# Usable pixels under random resonator collisions

## Premises and conventions

I model one feedline of a PtSi optical array. Each pixel is one microwave resonator, and the readout identifies a pixel by its resonance frequency. My premises are:

1. The feedline carries $N\ge2$ resonances in a readout band of width $B$.
2. The $N$ frequencies are independent, each uniformly distributed over the band.
3. A pixel is rejected when at least one other resonance lies within a distance $g$ of its own, above or below. Both members of a colliding pair are therefore rejected.
4. Collisions are the one cause of rejection in the model.

All frequencies are ordinary frequencies in hertz, and $g$ is a one-sided distance, so the forbidden window around a resonance has full width $2g$. I write

$$p=\frac{2g}{B},\qquad \mu=pN=\frac{2Ng}{B}.$$

Here $p$ is the fraction of the band that one window covers, and $\mu$ is the load. I take $0<4g\le B$, hence $0<p\le 1/2$.

To remove the band edges I first join the two ends of the band into a ring, so that every window has its full width. I restore the edges further down.

## Mean number of usable pixels

I fix the frequency of one pixel. Another resonance is uniform over the ring, so it falls in the window with probability $p$ and misses it with probability $1-p$. The $N-1$ other resonances are independent, so the pixel is usable with probability

$$P_1=(1-p)^{N-1}.$$

This does not depend on the chosen frequency. Let $S$ be the number of usable pixels, a sum of $N$ indicators that are 1 for a usable pixel and 0 otherwise. The mean of a sum is the sum of the means even when the terms are dependent, so

$$U(N)=\langle S\rangle=N(1-p)^{N-1}.$$

## Exponential form and its error

From $-\ln(1-p)=\int_0^p dt/(1-t)$, with an integrand between $1$ and $1/(1-p)$, I get

$$-\frac{p}{1-p}\le\ln(1-p)\le -p .$$

I multiply by $N-1$, add $pN$ and exponentiate. The upper exponent is $pN-p(N-1)=p$. The lower one is

$$pN-\frac{p(N-1)}{1-p}=\frac{pN-p^2N-pN+p}{1-p}=\frac{p(1-\mu)}{1-p}.$$

Therefore

$$\exp\!\left[\frac{p(1-\mu)}{1-p}\right]\le\frac{U(N)}{N e^{-pN}}\le e^{p}.$$

At fixed $\mu$ both bounds tend to 1 as $p\to0$. For a window much narrower than the band this gives

$$U(N)\simeq N\exp\!\left(-\frac{2Ng}{B}\right).$$

## The maximum

I treat $N$ as continuous in $F(N)=Ne^{-pN}$ and differentiate:

$$F'(N)=(1-pN)\,e^{-pN}.$$

The derivative is positive for $N<1/p$ and negative for $N>1/p$, so the stationary point is the global maximum:

$$N_{\rm opt}=\frac1p=\frac{B}{2g},\qquad U_{\max}\simeq\frac{1}{ep}=\frac{B}{2eg}.$$

At this point $\mu=1$, and a mean fraction $1/e$ of the pixels is usable.

The number of resonators is an integer, so I check the result on the ring formula itself:

$$U(N+1)-U(N)=(1-p)^{N-1}\left[(N+1)(1-p)-N\right]=(1-p)^{N-1}\left[1-p(N+1)\right].$$

The mean rises as long as $N+1<1/p$ and falls once $N+1>1/p$. A maximum therefore sits at the integer part of $1/p$. If $1/p$ is itself an integer, $N=1/p$ and $N=1/p-1$ share the maximum.

For comparison, I place the resonances on the ring by design, with every neighbouring gap larger than $g$. The gaps add up to $B$, so $Ng<B$, and the number of usable pixels stays below $B/g$. The random maximum is $1/(2e)$ of this bound.

## Restoring the band edges

I now let the band run from $0$ to $B$ with real ends. A pixel at a distance $x<g$ from an end has a window of length $g+x$ inside the band, and every other pixel has the full $2g$. Averaging over the pixel's own frequency gives

$$P_{\rm edge}=\frac{B-2g}{B}(1-p)^{N-1}+\frac{2}{B}\int_0^g\left(1-\frac{g+x}{B}\right)^{N-1}dx .$$

The first prefactor is $1-p$. The integral is elementary, with $g/B=p/2$:

$$P_{\rm edge}=(1-p)^N+\frac2N\left[\left(1-\frac p2\right)^N-(1-p)^N\right].$$

The mean number is $U_{\rm edge}=NP_{\rm edge}$. Since $N(1-p)^N-N(1-p)^{N-1}=-pN(1-p)^{N-1}$, its difference from the ring value is

$$U_{\rm edge}-U=2\left(1-\frac p2\right)^N-2(1-p)^N-pN(1-p)^{N-1}.$$

For $N\to\infty$ at fixed $\mu$ this tends to

$$2e^{-\mu/2}-(2+\mu)e^{-\mu}=e^{-\mu}\left(2e^{\mu/2}-2-\mu\right).$$

The bracket is positive because $e^{y}>1+y$ for $y=\mu/2>0$. The limit is also smaller than $2e^{-\mu/2}<2$. The edges thus add fewer than two usable pixels in this limit, while $U$ itself grows in proportion to $N$. This justifies leaving them out of the leading result.

## Spread about the mean

The maximum limits the mean, and a single array can land above or below it. To find the spread on the ring, I need the probability $P_2$ that two chosen pixels are both usable.

Their separation $s$ along the shorter arc has density $2/B$ on $0<s<B/2$, and it must exceed $g$. The union of their two windows has length $2g+s$ for $g<s<2g$ and $4g$ for $s>2g$. The condition $4g\le B$ prevents a second overlap on the far side of the ring. The other $N-2$ resonances must miss this union:

$$P_2=\frac2B\int_g^{2g}\left(1-\frac{2g+s}{B}\right)^{N-2}ds+\left(1-\frac{4g}{B}\right)(1-2p)^{N-2}.$$

Since $4g/B=2p$ and $3g/B=3p/2$,

$$P_2=(1-2p)^{N-1}+\frac{2}{N-1}\left[\left(1-\frac{3p}{2}\right)^{N-1}-(1-2p)^{N-1}\right].$$

There are $N(N-1)$ ordered pairs, so $\langle S(S-1)\rangle=N(N-1)P_2$, and the variance is

$$\sigma^2=N(N-1)P_2+U-U^2 .$$

For $N=2$ the count is 2 with probability $1-p$ and 0 otherwise, which has variance $4p(1-p)$. The formula reproduces this value.

## Numerical illustration

I take a model PtSi optical array with a bandwidth $B$ of 2 GHz per feedline and an assumed collision distance $g$ of 0.5 MHz. The numbers below belong to this model.

The window covers a fraction 5.00 × 10⁻⁴ of the band. The optimum number of resonators $B/(2g)$ is 2000 per feedline, and the mean usable number $B/(2eg)$ is 735.76.

At the same $N$, the ring formula gives 735.94 and the formula with real band edges gives 736.05. Both differ from the exponential result by less than one pixel. The standard deviation between independent arrays, from the ring formula, is 23.4 pixels.

Halving or doubling the optimum number of resonators lowers the mean:

| Resonators on the feedline | Load $\mu$ | Mean usable pixels, $Ne^{-\mu}$ |
|---|---|---|
| 1000 | 1/2 | 607 |
| 2000 | 1 | 736 |
| 4000 | 2 | 541 |

Doubling the resonator count beyond the optimum multiplies the mean by $2/e$, which is a loss. At fixed $B$, halving $g$ doubles both the optimum resonator count $B/(2g)$ and the maximum $B/(2eg)$.

The mean number of usable pixels rises to a single maximum and then falls, and a smaller collision distance makes this maximum higher and moves it to more resonators. The curves show the exponential form $Ne^{-2Ng/B}$ for $g$ of 0.25, 0.5 and 1 MHz, with the bandwidth $B$ held at 2 GHz.

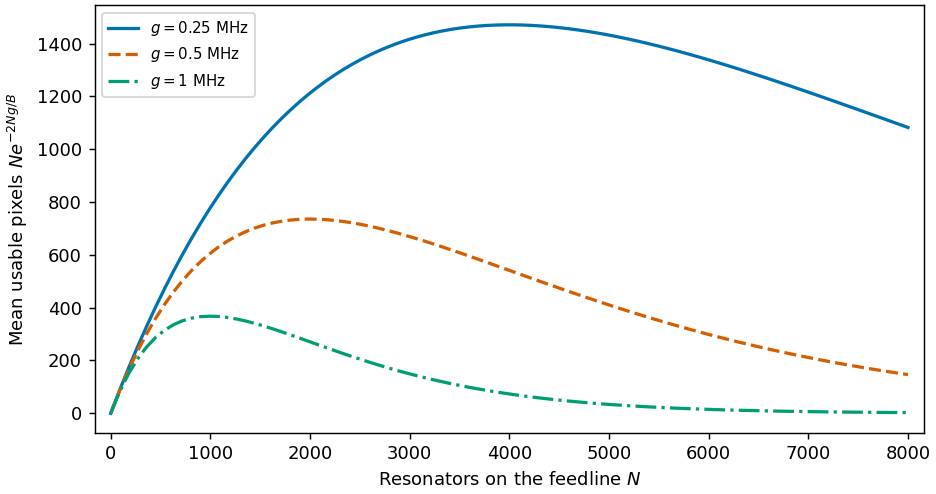

